QUESTION: Equivalent peak time of a triangular reflow spike

I am modelling a thermocompression bond on a pad that has Ni under a thin Au film. The temperature rises linearly from 400 K to 620 K at 100 K/s and then falls linearly back to 400 K at 50 K/s. The Au is 50 nm thick, and Ni diffuses through it with a diffusivity proportional to exp(−E/(RT)).

I want to replace the spike by a hold at the peak temperature that moves the same Ni. How does the formula

t_eq = (R Tₚ²/E) (1/r₁ + 1/r₂)

follow, and how much Ni does it predict at the outer face of the Au?

ANSWER

The spike and the hold give the same result when the time integral of the rate coefficient is the same for both. For a triangular spike this integral reduces to one integral over temperature, whose leading term in RTₚ/E gives your formula.

1. Premises and conventions

T is absolute temperature, R the gas constant and E > 0 the activation energy per mole. The rate coefficient is

k(T) = A exp(−E/(RT)), with A and E constant.

The peak is at t = 0. Both r₁ and r₂ are positive magnitudes:

T(t) = Tₚ + r₁t for −(Tₚ − T₀)/r₁ ≤ t ≤ 0,
T(t) = Tₚ − r₂t for 0 ≤ t ≤ (Tₚ − T₀)/r₂.

The temperature is uniform across the film at each instant, and 0 < T₀ < Tₚ. The comparison hold stays at Tₚ throughout, starts from the same initial state, and has no ramps of its own.

2. Why the integral of k decides the outcome

First take a reaction with extent ξ that obeys dξ/dt = k(T) g(ξ), where g > 0. Separating the variables gives

∫ dξ/g(ξ) = ∫ k(T(t)) dt.

The left side increases with the final extent. Equal integrals of k therefore mean equal extents, and the reverse holds too.

Diffusion works in the same way. Let c(x,t) be the Ni concentration in the Au, with x measured from the Ni/Au interface, and let the diffusivity D(T) = D₀ exp(−E/(RT)) be independent of c and x. Then

∂c/∂t = D(T(t)) ∂²c/∂x².

Define s(t) = ∫ D(T(t′)) dt′, taken from the start of the process to t. Since ds/dt = D, the chain rule gives ∂c/∂t = D ∂c/∂s. Dividing by D leaves

∂c/∂s = ∂²c/∂x².   (1)

Temperature has dropped out. If each face has either a constant concentration or zero flux (∂c/∂x = 0), the profile for a given initial state depends on the process through the final value of s alone.

In both cases the hold matches the spike if it lasts for

t* = ∫ k(T(t))/k(Tₚ) dt,   (2)

with the integral taken over the whole spike. For diffusion, k stands for D. The prefactor cancels.

3. From time to temperature

On the heating side dt = dT/r₁, and T runs from T₀ to Tₚ. On the cooling side dt = −dT/r₂, and T runs from Tₚ to T₀; exchanging the limits removes the minus sign. Both sides thus contain the same integral:

t* = (1/r₁ + 1/r₂) J,
J = ∫ exp[−(E/R)(1/T − 1/Tₚ)] dT, from T₀ to Tₚ.   (3)

The rates enter only through the bracket in front. No approximation has been made so far.

4. Scaling the integral

Introduce

ε = RTₚ/E and u = (E/R)(1/T − 1/Tₚ).

Then 1/T = (1 + εu)/Tₚ, so

T = Tₚ/(1 + εu),
dT = −εTₚ du/(1 + εu)².

The peak T = Tₚ becomes u = 0, and the base T = T₀ becomes

u = U = (Tₚ/T₀ − 1)/ε.

Reversing the limits absorbs the minus sign:

J = εTₚ Q,
Q = ∫ e^(−u)/(1 + εu)² du, from 0 to U.   (4)

Because εTₚ = RTₚ²/E, equations (3) and (4) combine to

t* = (RTₚ²/E)(1/r₁ + 1/r₂) Q = t_eq Q.   (5)

It remains to show that Q tends to 1.

5. The leading term, with bounds

For y ≥ 0,

1 − 2y ≤ 1/(1 + y)² ≤ 1 − 2y + 3y².   (6)

To check this, multiply by (1 + y)². The left expression becomes 1 − 3y² − 2y³, which is at most 1. The right one becomes 1 + 4y³ + 3y⁴, which is at least 1.

Set y = εu and use the left inequality in (4):

Q ≥ ∫ e^(−u)(1 − 2εu) du, from 0 to U
  = 1 − e^(−U) − 2ε[1 − (1 + U)e^(−U)]
  ≥ 1 − 2ε − e^(−U).

For the upper bound, 1 − 2y + 3y² is positive, so extending the integral to infinity can only increase it. With ∫ u e^(−u) du = 1 and ∫ u² e^(−u) du = 2 from 0 to infinity,

Q ≤ 1 − 2ε + 6ε².

Also 1/(1 + εu)² ≤ 1, which gives Q < 1. Together:

1 − 2ε − e^(−U) ≤ Q ≤ 1 − 2ε + 6ε², and Q < 1.   (7)

Now let ε → 0 at fixed T₀/Tₚ. Then U grows as 1/ε, and e^(−U) vanishes faster than any power of ε. Hence Q → 1, and (5) gives

t* = (RTₚ²/E)(1/r₁ + 1/r₂) [1 − 2ε + O(ε²)].   (8)

The leading term is the formula in the question:

t_eq = (RTₚ²/E)(1/r₁ + 1/r₂).

Since Q < 1, t_eq overestimates t*. The factor 1 − 2ε supplies the first correction.

The plot below compares t_eq and t_eq(1 − 2ε) with the full integral t* as the activation energy varies, for the spike in the question: base 400 K, peak 620 K, heating at 100 K/s and cooling at 50 K/s. The leading-order time lies above t* throughout, and the gap narrows as E grows. The corrected time lies slightly below t* and follows it more closely.

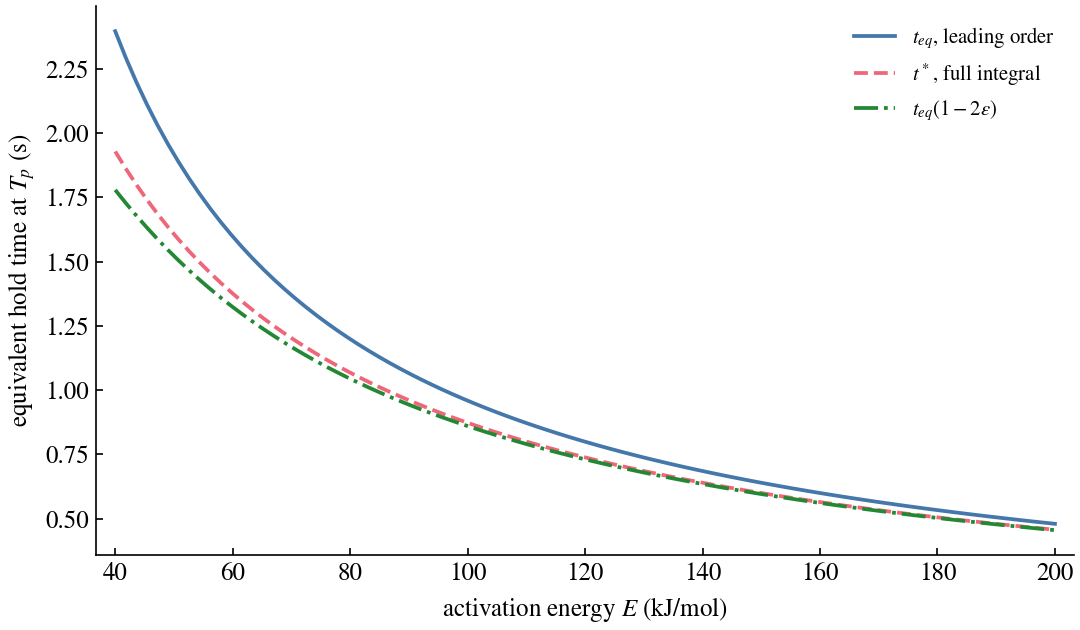

6. What the formula says

Put δ = RTₚ²/E. If δ ≤ Tₚ − T₀, the spike spends δ/r₁ above Tₚ − δ while heating and δ/r₂ while cooling. So t_eq is the time the spike spends within δ of its peak.

By (3), heating contributes the fraction r₂/(r₁ + r₂) of t*, and cooling contributes r₁/(r₁ + r₂). The slower ramp contributes more.

7. Ni reaching the outer face of the Au

Take a model film with an assumed activation energy E = 120 kJ/mol and an assumed prefactor D₀ = 0.1 cm²/s. The diffusion results below belong to this model.

The Au initially contains no Ni. At x = 0 the Ni concentration is held at a constant c₀, and no Ni leaves through the outer face x = L. Equation (1) then has the solution

c/c₀ = 1 − Σ [4/((2n+1)π)] sin(qₙx) exp(−qₙ²s),
qₙ = (2n+1)π/(2L), n = 0, 1, 2, …

Each sine term satisfies (1), vanishes at x = 0 and has zero slope at x = L. The coefficients are (2/L)∫ sin(qₙx) dx from 0 to L, so at s = 0 the sum equals 1 inside the film and c = 0 there. At the outer face sin(qₙL) = (−1)ⁿ, hence

c(L)/c₀ = 1 − (4/π) Σ [(−1)ⁿ/(2n+1)] exp[−(2n+1)²π²s/(4L²)].   (9)

The spike in the question gives:

ε = RTₚ/E = 0.0430
δ = RTₚ²/E = 26.6 K
t_eq = δ(1/r₁ + 1/r₂) = 0.799 s
D(Tₚ) = 7.77 × 10⁻¹² cm²/s
s = D(Tₚ) t_eq = 621 nm²

Inserting this s into (9) gives c(L)/c₀ = 0.312.

Numerical integration of (2) over both ramps gives t* = 0.738 s, so t_eq is too long by 8.3 percent. The corrected time t_eq(1 − 2ε) is 0.730 s, which is closer to t*. With t* in place of t_eq, equation (9) gives c(L)/c₀ = 0.279.

The whole spike lasts 6.60 s. For Ni diffusion in this model, it is equivalent to a hold of 0.74 s at 620 K, and the leading-order formula estimates that hold as 0.80 s.